\section{Product stoichiometry from stepwise halogenation}

In the model treated here, an etch product leaves the surface with as many halogens as its metal atom has collected before an ion removes it. The mean composition therefore follows from a competition between two rates: halogen addition and ion-induced removal. The derivation below treats a general maximum number of halogens $m$. It then applies the result to a model tungsten surface in fluorine, with products $\mathrm{WF}_n$ and $m=6$.

\subsection{Premises}

\begin{enumerate}
\item The surface consists of equivalent sites with areal density $N_s$. Each site holds one metal atom carrying $n$ halogens, where $n=0,1,\dots,m$ and $m\ge 2$.
\item A site with $n<m$ gains one halogen at a time, at a rate $a>0$ that does not depend on $n$. A site with $n=m$ gains none.
\item Ions remove a site with $n\ge 1$ at a rate $r>0$ that does not depend on $n$. The metal atom leaves with all its halogens and exposes a new site with $n=0$. Bare sites are not removed.
\item There is no other gain or loss. In particular, halogens do not move between sites, and products do not leave thermally.
\end{enumerate}

The rates are probabilities per site and unit time. To connect them with the plasma, let $J_F$ be the flux of halogen atoms and $J_i$ the ion flux, both per unit surface area. Let $s$ be the probability that a halogen atom arriving at an unfilled site is added. Let $Y$ be the number of sites removed per ion when every site is halogenated. Since each site occupies an area $1/N_s$,
\begin{equation}
a=\frac{sJ_F}{N_s},\qquad r=\frac{YJ_i}{N_s},\qquad
\rho\equiv\frac{a}{r}=\frac{s}{Y}\,\frac{J_F}{J_i}.
\label{eq:rates}
\end{equation}
At fixed $s$ and $Y$, the rate ratio $\rho$ is proportional to the neutral-to-ion flux ratio, and $N_s$ cancels from it.

\subsection{Step 1: balance for sites with at least $k$ halogens}

Let $p_n$ be the fraction of sites with $n$ halogens, and define
\begin{equation}
S_k=\sum_{n=k}^{m}p_n ,\qquad S_0=1 .
\end{equation}
For $1\le k\le m$, the fraction $S_k$ grows when a site with $k-1$ halogens gains one more. It falls when an ion removes a site with $k$ or more. Additions to sites that already have $k$ or more halogens leave $S_k$ unchanged. With $p_{k-1}=S_{k-1}-S_k$, the balance is
\begin{equation}
\frac{dS_k}{dt}=a(S_{k-1}-S_k)-rS_k
=aS_{k-1}-(a+r)S_k .
\label{eq:balance}
\end{equation}
This equation also covers $k=m$, because the step from $m-1$ to $m$ has the same rate $a$ as the earlier steps.

\subsection{Step 2: the steady state}

Setting the time derivative to zero gives
\begin{equation}
S_k=qS_{k-1},\qquad q=\frac{a}{a+r}=\frac{\rho}{1+\rho}.
\end{equation}
Starting from $S_0=1$ and applying this relation $k$ times yields
\begin{equation}
S_k=q^k,\qquad 0\le k\le m .
\label{eq:tail}
\end{equation}

The surface reaches this state from any initial coverage. To show this, write $D_k=S_k-q^k$. Then $D_0=0$, and Eq.~\eqref{eq:balance} becomes $dD_k/dt=aD_{k-1}-(a+r)D_k$. Its solution is
\begin{equation}
D_k(t)=e^{-(a+r)t}\sum_{j=0}^{k-1}D_{k-j}(0)\frac{(at)^j}{j!},
\label{eq:transient}
\end{equation}
as substitution confirms: differentiating the exponential gives $-(a+r)D_k$, and differentiating the powers of $t$ gives $aD_{k-1}$. The exponential outweighs the finite polynomial at long times, so every $D_k$ tends to zero.

\subsection{Step 3: halogens per removed atom}

Per site and unit time, ions remove $rS_1$ metal atoms. These atoms carry away $r\sum_n n p_n$ halogens. The mean number of halogens per removed atom is the ratio of these two rates:
\begin{equation}
\bar n=\frac{\sum_{n=1}^{m}n p_n}{S_1}.
\end{equation}
The denominator is $S_1$ and not 1, because bare sites contribute no removed atoms.

In the numerator, write $n$ as a sum of $n$ ones and exchange the order of summation:
\begin{equation}
\sum_{n=1}^{m}n p_n=\sum_{n=1}^{m}\sum_{k=1}^{n}p_n
=\sum_{k=1}^{m}\sum_{n=k}^{m}p_n=\sum_{k=1}^{m}S_k .
\end{equation}
Inserting Eq.~\eqref{eq:tail} and summing the finite geometric series gives the result:
\begin{equation}
\boxed{\;\bar n=\sum_{k=1}^{m}q^{k-1}=\frac{1-q^m}{1-q}\;}
\label{eq:mean}
\end{equation}

A halogen balance checks it. Unfilled sites take up halogens at the rate $a(1-S_m)=a(1-q^m)$ per site. Removal carries them away at the rate
\begin{equation}
rS_1\bar n=\frac{rq}{1-q}(1-q^m)=a(1-q^m),
\end{equation}
because $q/(1-q)=a/r$. Uptake and loss agree.

\subsection{Step 4: dependence on the flux ratio}

Substituting $q=\rho/(1+\rho)$ into Eq.~\eqref{eq:mean} gives
\begin{equation}
\bar n=1+\rho-\frac{\rho^m}{(1+\rho)^{m-1}} .
\label{eq:rho}
\end{equation}
The mean rises with $\rho$ throughout, since
\begin{equation}
\frac{d\bar n}{d\rho}=\frac{1}{(1+\rho)^2}\sum_{k=2}^{m}(k-1)q^{k-2}>0 .
\end{equation}
As $\rho\to0$, $q\to0$ and $\bar n\to1$: an ion removes a site soon after its first halogen arrives, on the time scale of further additions. As $\rho\to\infty$, $q\to1$ and each of the $m$ terms in the sum tends to 1, so $\bar n\to m$.

The approach to the upper limit follows from setting $\varepsilon=1-q=1/(1+\rho)$ and expanding $(1-\varepsilon)^m$:
\begin{equation}
\bar n=\frac{1-(1-\varepsilon)^m}{\varepsilon}
=m-\frac{m(m-1)}{2}\varepsilon+O(\varepsilon^2).
\end{equation}
Because $\rho\varepsilon\to1$,
\begin{equation}
\lim_{\rho\to\infty}\rho\,(m-\bar n)=\frac{m(m-1)}{2}.
\label{eq:approach}
\end{equation}
In this limit, halving the remaining deficit $m-\bar n$ requires doubling the flux ratio.

The curves start together near one halogen per removed atom and separate as $\rho$ grows, each levelling off at its own $m$. They show $\bar n$ from Eq.~\eqref{eq:rho} against the rate ratio, with $m$ held at 2, 4 or 6. The larger $m$ is, the larger the $\rho$ at which the curve flattens towards its upper limit.

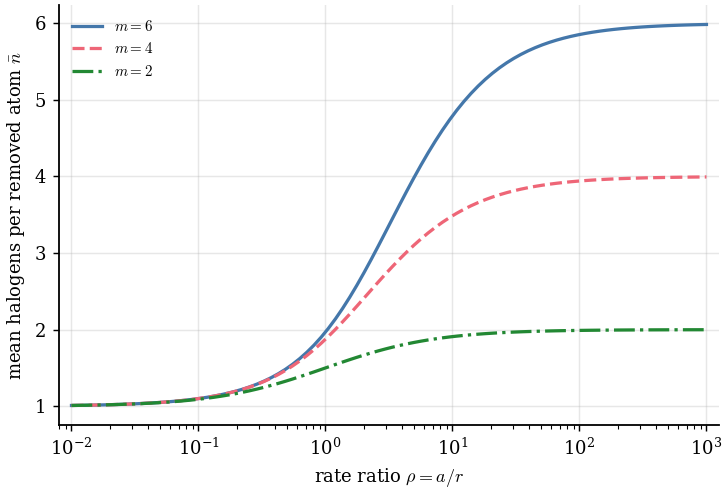

\subsection{Step 5: the product distribution}

The fraction of removed atoms that carry $n$ halogens is $f_n=p_n/S_1$. With $p_n=S_n-S_{n+1}$ for $n<m$ and $p_m=S_m$,
\begin{equation}
f_n=(1-q)q^{n-1}\quad(1\le n<m),\qquad f_m=q^{m-1}.
\label{eq:distribution}
\end{equation}
These expressions have a direct reading. Once a site has its first halogen, the next event is an addition with probability $q$ or a removal with probability $1-q$, until the site is full. A product with $n<m$ needs $n-1$ additions followed by a removal. A full product needs $m-1$ additions, after which removal is the one remaining event.

The fractions fall from $f_1$ to $f_{m-1}$. The most frequent product is therefore either the one with a single halogen or the full one. The full product leads when $q^{m-1}>1-q$. A mean composition strictly between these ends is therefore never the composition of the most frequent product.

\subsection{Numerical illustration: a model tungsten surface in fluorine}

Take $m=6$, a fluorine-atom flux of 10¹⁸ $\mathrm{cm^{-2}\,s^{-1}}$ and an ion flux of 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, so that the flux ratio is 100. The model parameters are assumed: an addition probability $s$ of 0.1, a removal yield $Y$ of 2 sites per ion, and a site density $N_s$ of 10¹⁵ $\mathrm{cm^{-2}}$. The results below belong to this model.

Equation~\eqref{eq:rates} gives an addition rate $a$ of 100 $\mathrm{s^{-1}}$ and a removal rate $r$ of 20 $\mathrm{s^{-1}}$. Hence $\rho$ is 5 and $q$ is 0.833. The time constant $1/(a+r)$ in Eq.~\eqref{eq:transient} is 8.33 ms. From Eq.~\eqref{eq:mean}, the mean product contains 3.99 fluorine atoms per tungsten atom.

Equation~\eqref{eq:distribution} resolves this mean into products:

\begin{center}
\begin{tabular}{cc}
\hline
Product & Fraction of removed W atoms \\
\hline
$\mathrm{WF}$ & 0.167 \\
$\mathrm{WF_2}$ & 0.139 \\
$\mathrm{WF_3}$ & 0.116 \\
$\mathrm{WF_4}$ & 0.0965 \\
$\mathrm{WF_5}$ & 0.0804 \\
$\mathrm{WF_6}$ & 0.402 \\
\hline
\end{tabular}
\end{center}

The mean lies within 0.05 of 4, yet the most frequent product is $\mathrm{WF_6}$, and $\mathrm{WF_4}$ has a smaller fraction than $\mathrm{WF}$.

The tungsten removal flux is $YJ_iq$, which equals 1.67 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$. Multiplied by $\bar n$, it gives an outgoing fluorine flux of 6.65 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, equal to the uptake $sJ_F(1-q^6)$.

To raise the mean to 5 fluorine atoms per tungsten atom, solve $1+q+q^2+q^3+q^4+q^5=5$ for $q$ between 0 and 1. The root is 0.927, which corresponds to a $\rho$ of 12.6. With $s$ and $Y$ unchanged, the neutral-to-ion flux ratio must then be 252, or 2.52 times its original value.